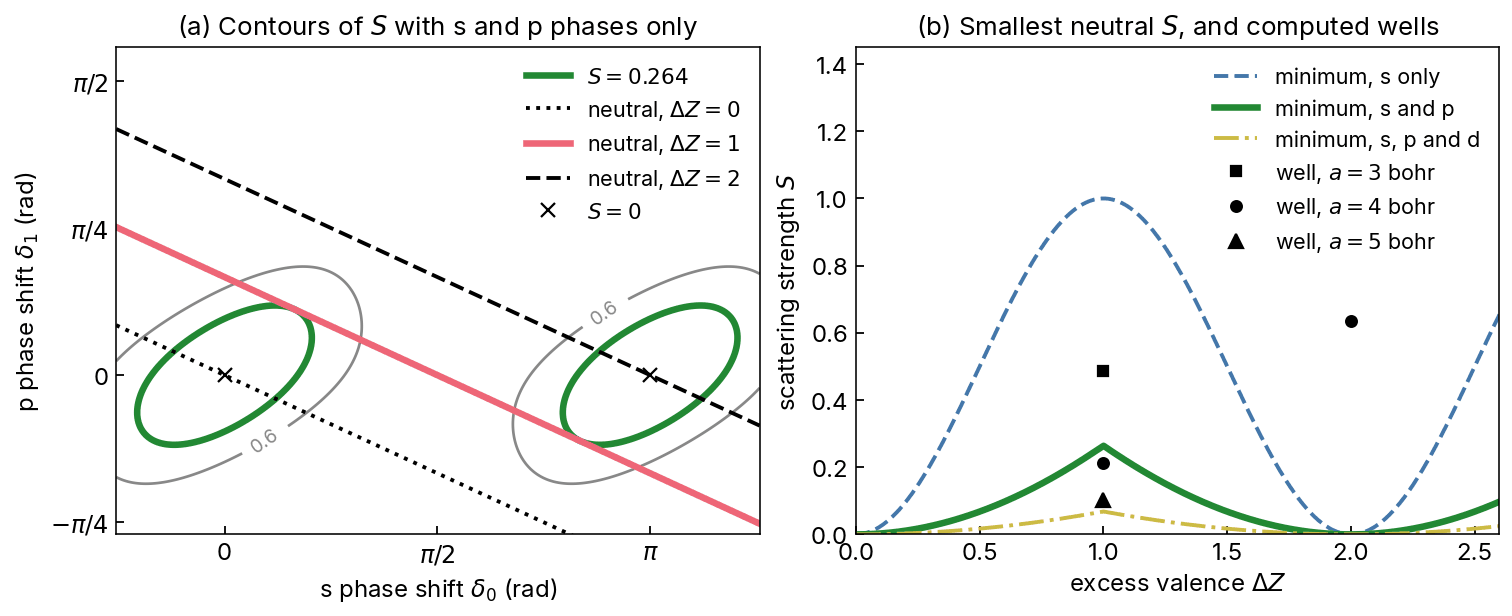

The circle at $\Delta Z=1$ in (b) lies below the green curve. That curve is supposed to be a minimum, so is something broken?

The setting is a free-electron metal, no particular alloy, with an impurity modelled as an attractive well of radius $a$. The well's depth is set so that it attracts exactly $\Delta Z$ extra electrons:

$$\Delta Z=\frac{2}{\pi}(\delta_0+3\delta_1+5\delta_2+\dots)$$

The resistivity it adds is proportional to

$$S=\sin^2(\delta_0-\delta_1)+2\sin^2(\delta_1-\delta_2)+3\sin^2(\delta_2-\delta_3)+\dots$$

The green curve allows only s and p phases. My suspicion is that the well gets under it with a d phase.

The computed phases for this well are $\delta_0=0.6005$, $\delta_1=0.2550$ and $\delta_2=0.0363$ rad. I pencil the first two into (a). The point falls just inside the green loop, below the salmon neutrality line. At this $\delta_0$ the line is at $(\pi/2-0.6005)/3=0.323$, so the point is 0.068 too low. The missing charge is

$$\frac{2}{\pi}\times3\times0.068\approx0.13\ \text{electrons}.$$

The d phase supplies $(2/\pi)\times5\times0.0363\approx0.12$, and higher waves the small rest. So the green minimum isn't violated: its s-and-p restriction doesn't apply to this well.

But is the d wave only carrying charge? Delete everything beyond p and leave the other two phases alone:

$$S=\sin^2(0.3455)+2\sin^2(0.2550)\approx0.115+0.127=0.242.$$

The full well has 0.21. Removing scattered waves *raises* the resistivity, even though the truncated impurity holds less charge. I'd have guessed the opposite. The reason is that $S$ counts steps between neighbouring phases, and a small $\delta_2$ softens the drop from p to nothing.

So the fair floor for the circle is the yellow curve or lower, and the circle is well above yellow. Neutrality alone doesn't pick the resistivity: the square and triangle at the same $\Delta Z$ are just as neutral, and differ almost fivefold.